Question: How does the count rate of a passively recharged SPAD respond to more light, faster recharge or a hold-off?

I have a discrete silicon single-photon avalanche diode (SPAD) that recharges through a resistor. Its recovery time is s = 400 ns, and the light would give n = 10 million triggers per second if the diode were fully recovered all the time. I know the high-flux law for the avalanche rate, m ≈ √(2n/(πs)). From it I would guess that four times the light and a four times shorter recovery time each double m. Is that right? And what happens if, starting from the same state each time, I

1. make the light four times brighter,
2. make s four times shorter,
3. add 10 % to the capacitance being recharged,
4. dim the light by a factor of 40,
5. hold the diode off for 100 ns after each avalanche before recharge begins?

Answer:

Four times the light gives more than a doubling, and four times faster recharge gives less. Both follow from the full rate law, of which the square root is the high-flux limit.

THE MODEL

Let t be the time since the last avalanche. I assume:

• Triggers arrive as a Poisson process. All come from the light, so n is proportional to its intensity.
• The triggering efficiency, relative to its fully recovered value, is 1 − exp(−t/s). This follows if the efficiency is proportional to the excess voltage and a resistance R recharges a capacitance C, with s = RC.
• Each avalanche takes no time and resets the efficiency to zero. A trigger that fails to start an avalanche leaves the recovery undisturbed.
• There are no afterpulses, and every avalanche is counted.

THE RATE LAW

The avalanche probability per unit time is n[1 − exp(−t/s)]. Integrating it from 0 to t gives the probability that no avalanche has yet occurred:

P(t) = exp{−n[t − s(1 − exp(−t/s))]}

The mean interval T is the integral of P over t from 0 to ∞. With y = t/s and a = ns,

T = s F(a), where F(a) = ∫₀^∞ exp[−a(y − 1 + exp(−y))] dy.

Successive intervals are independent and identically distributed, so the long-run rate is m = 1/T. Substituting x = a exp(−y) turns the integral into a lower incomplete gamma function, γ(a,a) = ∫₀^a x^(a−1) exp(−x) dx:

F(a) = exp(a) a^(−a) γ(a,a)

m = a^a exp(−a) / [s γ(a,a)]

In your starting state a = 4. The mean interval is 290 ns and m = 3.45 million per second. The square-root formula would give 3.99 million per second. A fraction m/n = 0.345 of the triggers starts an avalanche.

TWO BOUNDS THAT GIVE THE ANSWERS

First, compare m with √n at fixed s. Put y = x/√a in F:

√a F(a) = ∫₀^∞ exp[−x² g(x/√a)] dx

g(y) = (y − 1 + exp(−y))/y² = ∫₀¹ (1 − v) exp(−yv) dv

The last form shows that g decreases as y increases. Raising a lowers x/√a, raises g and shrinks the integral. Since m/√n = 1/[√s · √a F(a)], the ratio m/√n rises with n.

As a → ∞, g tends to 1/2. For a ≥ 1 the integrand is no larger than its integrable form at a = 1, so the limit may be taken inside the integral. The result is √a F(a) → √(π/2), and hence m → √(2n/(πs)). The rate approaches this law from below.

Second, compare m with n at fixed s. Put z = ay:

a F(a) = ∫₀^∞ exp[−z + a(1 − exp(−z/a))] dz

The term a(1 − exp(−z/a)) equals ∫₀^z exp(−w/a) dw, which grows with a. Thus a F(a) grows, and m/n = 1/[a F(a)] falls. Brighter light shortens the intervals, so a smaller fraction of the triggers succeeds.

Together, multiplying n by k > 1 at fixed s multiplies m by a factor between √k and k.

For a change of s, use the fact that ms depends on n and s through the product ns alone:

m(n, s/k) = k m(n/k, s)

By the previous result, m(n/k, s) lies between m(n, s)/k and m(n, s)/√k. Shortening s by k therefore multiplies m by a factor between 1 and √k.

CHANGE 1: FOUR TIMES THE LIGHT

Reasoning: the rate rises. Its factor must lie between 2 and 4, because your starting state has not reached the square-root limit.

Calculation: a becomes 16, and m becomes 7.44 million per second. The factor is 2.16. The successful fraction of triggers falls to 0.186.

CHANGE 2: FOUR TIMES FASTER RECHARGE

Reasoning: the efficiency at every t > 0 is higher, so the rate rises. The factor must lie between 1 and 2. Faster recharge removes losses caused by incomplete recovery, but it cannot create triggers.

Calculation: a becomes 1. At a = 1 the gamma function is elementary, γ(1,1) = 1 − 1/e, so F(1) = e − 1. The new rate is 5.82 million per second, a factor of 1.69.

If you make changes 1 and 2 together, a returns to its starting value while s is four times shorter. Then m rises by exactly 4 in this model. The product of the two separate factors is 3.64, so they cannot simply be multiplied: each change alters the response to the other.

CHANGE 3: MORE CAPACITANCE

Reasoning: at fixed R and fixed final excess voltage, s grows in proportion to C. Recovery is slower, so m falls. Reading the recharge bound in reverse, the new rate must exceed the old one divided by √(1 + δ), where δ is the fractional increase in capacitance. The loss is therefore below 4.65 %.

Calculation: the recovery time becomes 440 ns and a becomes 4.40. The rate is 3.31 million per second, a loss of 3.95 %.

CHANGE 4: MUCH LESS LIGHT

Reasoning: the rate falls, and by more than the square root of the dimming factor. The new value of a is 0.100, which is small enough for a simple pair of bounds to be useful. In the integral for a F(a), the term a(1 − exp(−z/a)) lies between 0 and a. Hence a F(a) lies between 1 and exp(a), which means

n exp(−ns) < m < n.

With the dimmed light, n is 0.250 million per second. The rate must lie between 0.226 and 0.250 million per second.

Calculation: m = 0.228 million per second. It has fallen by a factor of 15.1, whereas square-root scaling from the starting rate would have predicted a factor of 6.32. The diode now responds almost in proportion to the light: a fraction 0.913 of the triggers succeeds.

CHANGE 5: A HOLD-OFF BEFORE RECHARGE

Reasoning: call the hold-off h. The efficiency is zero during h and then follows the same recovery as before. Every interval gains h, so

m_h = 1/(T + h).

The rate falls by the factor T/(T + h). The response to brighter light also weakens, because h is a part of the interval that light cannot shorten. As n → ∞, T → 0 and the rate tends to 1/h. The square-root growth is replaced by a plateau.

Calculation: the mean interval rises from 290 to 390 ns, and the rate becomes 2.56 million per second. This is 0.744 times the starting rate. If you now make the light four times brighter while keeping the hold-off, the rate rises by a factor of 1.66, compared with 2.16 without it. The plateau for this hold-off is 10 million per second.

The avalanche rate is plotted against the trigger rate n for s = 400 ns, without a hold-off and with one of 100 ns. Without the hold-off, the rate follows m = n in dim light and approaches the square-root law from below in bright light. With it, the curve bends away from the square-root law towards the plateau 1/h.

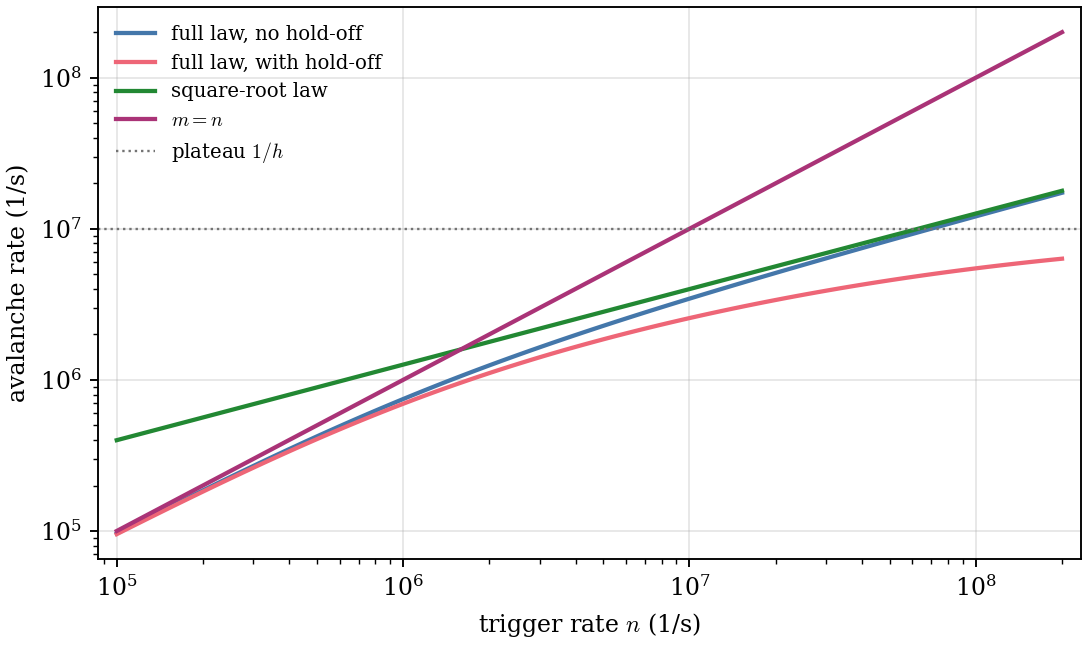

So for your first two changes, the guessed factor of 2 is a lower bound for the brighter light and an upper bound for the faster recharge. The two responses meet at 2 in the limit ns → ∞.